The Boltzmann approximation replaces the Fermi–Dirac occupation of a state by $e^{-(\varepsilon-E_F)/k_BT}$, where $\varepsilon$ is the energy of the state and $E_F$ the Fermi level. How far $E_F$ must lie below the band edge for this to work depends on where the states are. The example is a model semiconductor with parameters close to those of amorphous In₂O₃. It has a conduction band with effective density of states $N_c$ and, below its edge, a tail of states $g_t e^{-E/E_t}$, with $E$ the depth below the edge and $E_t = 22$ meV.

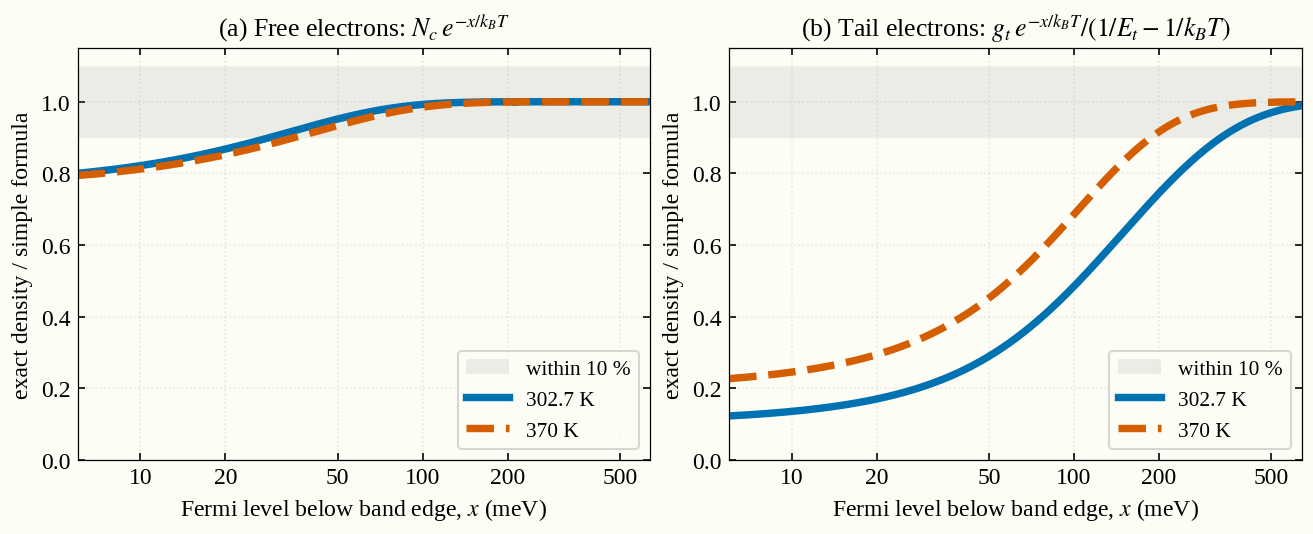

For free electrons (a), the curves enter the grey band at $x \approx 30$ meV (302.7 K) and 35 meV (370 K), slightly more than $k_BT$ in each case. For tail electrons (b), the 10 % range begins only near 330 meV at 302.7 K and 190 meV at 370 K. Warming therefore shortens the required distance in (b), while it lengthens it slightly in (a).

The reason is a competition between two exponentials. With depth, the tail thins out as $e^{-E/E_t}$, but the Boltzmann factor grows as $e^{E/k_BT}$. Their product decays over the length

$$W = \left(\frac{1}{E_t}-\frac{1}{k_BT}\right)^{-1},$$

which is about 140 meV at 302.7 K and 71 meV at 370 K. The Fermi level must lie well below this range of depths, since the approximation assigns more than one electron to each state beneath $E_F$. Here, 10 % accuracy requires $x$ of roughly 2.4 to 2.7 $W$. As $T$ falls towards $E_t/k_B \approx 255$ K, $W$ diverges and the simple tail formula loses its range altogether.

One valid formula does not vouch for the other. At $x = 100$ meV and 302.7 K, the free density is accurate to about 1 %, yet the ratio of free to tail electrons from the two simple formulas is too small by nearly the factor read from the blue curve in (b).

The run behind this took 0.34 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
